# Seed a domain for a steady switching current

**Need:** a 400 nm square ferroelectric island must deliver an 80 ns stretch of switching current that varies by less than 5%. The seed may sit at a corner or mid-edge.

The current is $I = 2P_s v\ell$, with $P_s$ the polarization, $v$ the wall speed and $\ell$ the length of wall still advancing. At fixed $v$, a steady current needs a level stretch of curve.

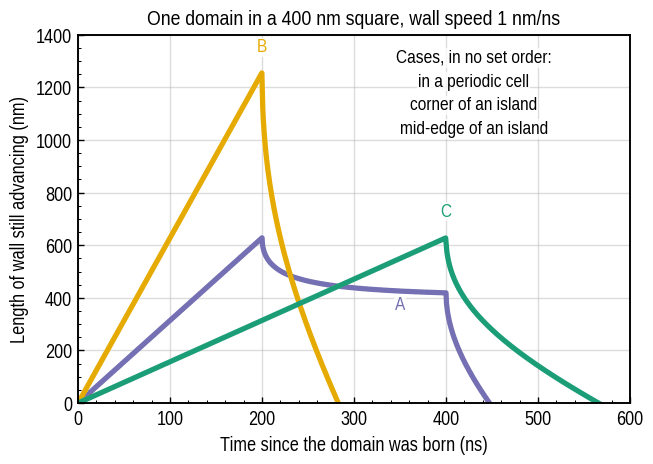

## Follow the wall

The geometric model has one circular wall, moving at constant speed and stopping at the island's edges. A mid-edge seed launches a half circle, a corner seed a quarter circle, and a domain in a periodic cell a full one. The starting slopes therefore stand as 2:1:4, which tells you which letter is which.

Follow the half circle past its peak. Its ends have reached the side edges, and the arc between them flattens as its radius grows. Its length sinks towards the island's width, until the front touches the far edge and the curve breaks downward.

## Choice

**Seed mid-edge and use 300–380 ns.** Over that window $\ell$ falls by just under 20 nm, about 4%. The window closes 20 ns before the break, so the wall may run 5% fast. The corner seed offers no such shelf.